# Late-time asymmetry between writing a one and writing a zero

## Premises and conventions

I consider one n-channel access transistor between a bitline and a storage capacitor. All potentials are referred to ground, and the body potential is fixed. My premises are these.

1. The wordline is already at $V_{PP}$ when the write starts, and it stays there.
2. The bitline is an ideal voltage source: $V_B$ for a one, $0$ for a zero.
3. The storage node has a constant capacitance $C_s$ to fixed potentials, and its only current is the transistor current. Its voltage is $V(t)$.
4. The channel follows the buried gate. I measure $x$ along this path, with total length $L$, and take the width $W$, the mobility $\mu$ and the gate capacitance per area $C_{ox}$ as uniform.
5. Current flows by drift in the gradual-channel picture, and it is quasi-static, so it is the same at every $x$.
6. The depletion charge is linear in the channel potential $u$.

A one starts from $V=0$ and ends at $V_B$. A zero starts from $V=V_B$ and ends at $0$.

## Channel charge

Let $Q_i$ and $Q_b$ be the magnitudes of the inversion and depletion charge per area. With flat-band voltage $V_{FB}$ and a fixed surface potential $\phi_0$ at $u=0$, charge balance across the gate dielectric reads

$$C_{ox}(V_{PP}-V_{FB}-\phi_0-u)=Q_i(u)+Q_b(u).$$

Premise 6 says

$$Q_b(u)=Q_b(0)+(n-1)C_{ox}u,$$

which defines the constant $n>1$. Substituting and collecting the terms in $u$, I get

$$Q_i(u)=C_{ox}(V_{PP}-V_{T0}-nu),\qquad V_{T0}=V_{FB}+\phi_0+\frac{Q_b(0)}{C_{ox}}.$$

The fixed body potential enters through $Q_b(0)$, so $V_{T0}$ is the threshold at $u=0$ with the body bias included. The inversion charge vanishes at

$$V_m=\frac{V_{PP}-V_{T0}}{n},$$

and therefore $Q_i(u)=nC_{ox}(V_m-u)$. I require $V_m>V_B$. Then $Q_i>0$ for every channel potential between $0$ and $V_B$, and the channel is inverted along its whole length during both writes.

## Transistor current

Let $x$ run from the terminal at the lower potential $V_L$ to the one at the higher potential $V_H$. The current towards the lower terminal has magnitude

$$I=W\mu Q_i(u)\frac{du}{dx}.$$

Since $I$ does not depend on $x$, integrating over the channel gives $IL=W\mu\int_{V_L}^{V_H}Q_i\,du$. With $\beta=\mu C_{ox}W/L$,

$$I=n\beta\int_{V_L}^{V_H}(V_m-u)\,du.$$

This one integral serves both writes. What differs is the interval over which it runs.

## Writing a one

Here $V_L=V$ and $V_H=V_B$. I use the remaining error $y=V_B-V$ and the abbreviation $a=V_m-V_B>0$. Putting $u=V_B-s$ in the integral,

$$I_1=n\beta\int_0^y(a+s)\,ds=n\beta\left(ay+\frac{y^2}{2}\right).$$

The current charges the node, so $C_s\dot V=I_1$, and because $\dot y=-\dot V$,

$$\dot y=-\frac{n\beta a}{C_s}\,y\left(1+\frac{y}{2a}\right).$$

The error falls steadily. Its relative decay rate $-\dot y/y$ never drops below $n\beta a/C_s$, so $y\to0$. In that limit the bracket tends to 1, and the final time constant is

$$\tau_1=\lim_{y\to0}\frac{y}{-\dot y}=\frac{C_s}{n\beta(V_m-V_B)}.$$

## Writing a zero

Here $V_L=0$ and $V_H=V$, and the remaining error is $V$ itself. The integral gives

$$I_0=n\beta\left(V_mV-\frac{V^2}{2}\right).$$

This current discharges the node, so $C_s\dot V=-I_0$, or

$$\dot V=-\frac{n\beta V_m}{C_s}\,V\left(1-\frac{V}{2V_m}\right).$$

Since $V\le V_B<V_m$, the bracket exceeds $1/2$ throughout, and $V\to0$. The bracket again tends to 1, so

$$\tau_0=\lim_{V\to0}\frac{V}{-\dot V}=\frac{C_s}{n\beta V_m}.$$

## The asymmetry

Dividing the two time constants, I find

$$\boxed{\frac{\tau_1}{\tau_0}=\frac{V_m}{V_m-V_B}=\frac{V_{PP}-V_{T0}}{V_{PP}-V_{T0}-nV_B}}$$

The ratio exceeds 1 for every $V_B$ between $0$ and $V_m$. Both $C_s$ and $\beta$ cancel, so a larger $W/L$ or a smaller $C_s$, with all else fixed, shortens both tails by the same factor and leaves the asymmetry unchanged.

The cause is the channel charge at the end of the write. When the two terminals nearly coincide at a final potential $V_f$, the integrand is nearly constant, and the channel acts as a conductance $n\beta(V_m-V_f)$. For a zero $V_f=0$; for a one $V_f=V_B$, where less inversion charge remains.

## From the tail to a finite write time

I also want the time to reach a given error $\delta$, with $0<\delta<V_B$. Both equations separate. For a one,

$$\frac{d}{dt}\ln\frac{y}{1+y/(2a)}=\frac{\dot y}{y\,[1+y/(2a)]}=-\frac1{\tau_1}.$$

Integrating from $y=V_B$ to $y=\delta$, and using $2a+V_B=2V_m-V_B$,

$$t_1=\tau_1\ln\Lambda_1,\qquad \Lambda_1=\frac{V_B}{2V_m-V_B}\left(\frac{2(V_m-V_B)}{\delta}+1\right).$$

For a zero the same step with $V/[1-V/(2V_m)]$ gives

$$t_0=\tau_0\ln\Lambda_0,\qquad \Lambda_0=\frac{V_B}{2V_m-V_B}\left(\frac{2V_m}{\delta}-1\right).$$

At $\delta=V_B$ both $\Lambda_1$ and $\Lambda_0$ equal 1, so both times start at zero, as they must. For smaller $\delta$ both exceed 1, and their difference is

$$\Lambda_0-\Lambda_1=\frac{2V_B}{2V_m-V_B}\left(\frac{V_B}{\delta}-1\right)>0.$$

Hence $0<\ln\Lambda_1<\ln\Lambda_0$, which bounds the ratio of write times from above by $\tau_1/\tau_0$.

For a lower bound I compare the currents at equal error $y$:

$$I_0(y)-I_1(y)=n\beta\,y\,(V_B-y).$$

This vanishes at the start, where $y=V_B$, and is positive for $0<y<V_B$. The two writes therefore begin with the same current, after which the zero is faster at each error level. Together,

$$1<\frac{t_1}{t_0}<\frac{\tau_1}{\tau_0}\qquad(0<\delta<V_B).$$

As $\delta\to0$, $\Lambda_0/\Lambda_1$ tends to the finite value $V_m/(V_m-V_B)$ while both logarithms grow without bound. Their ratio then tends to 1, and $t_1/t_0$ approaches $\tau_1/\tau_0$ from below. The boxed ratio is thus the limit of the write-time ratio for ever tighter error targets.

## Numerical illustration

I take a buried-gate cell with $V_{PP}=$ 2.8 V and $V_B=$ 1.1 V. For the model I assume $V_{T0}=$ 0.8 V, $n=$ 1.25, $\beta=$ 0.02 mA/V² and $C_s=$ 8 fF. The error target is $\delta=$ 10 mV.

The potential at which the inversion charge vanishes is

$$V_m=\frac{V_{PP}-V_{T0}}{n}=1.60\ \text{V},$$

which lies above $V_B$ by 0.500 V, so the condition $V_m>V_B$ holds. The formulas above then give:

| Quantity | Writing a one | Writing a zero | Ratio, one to zero |
|---|---|---|---|
| Final time constant | 0.640 ns | 0.200 ns | 3.20 |
| Time to reach $\delta$ | 2.54 ns | 1.02 ns | 2.48 |

In this model cell the final exponential for a one is slower than that for a zero by the factor 3.20, and the ratio of the write times to the error target lies between 1 and that factor, as derived.

The plot below shows the remaining error of each write against time on a logarithmic scale, with $V_{PP}=$ 2.8 V, $V_B=$ 1.1 V and the assumed cell parameters held fixed. Both errors start at $V_B$ and end in straight exponential tails, the one for a one being the shallower. The zero crosses the target $\delta$ at 1.02 ns, the one only at 2.54 ns.

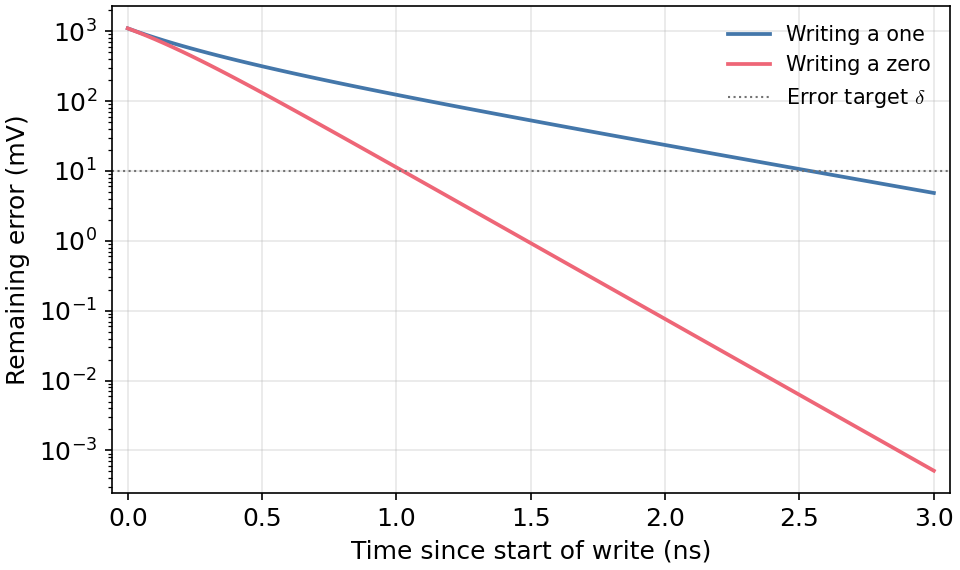

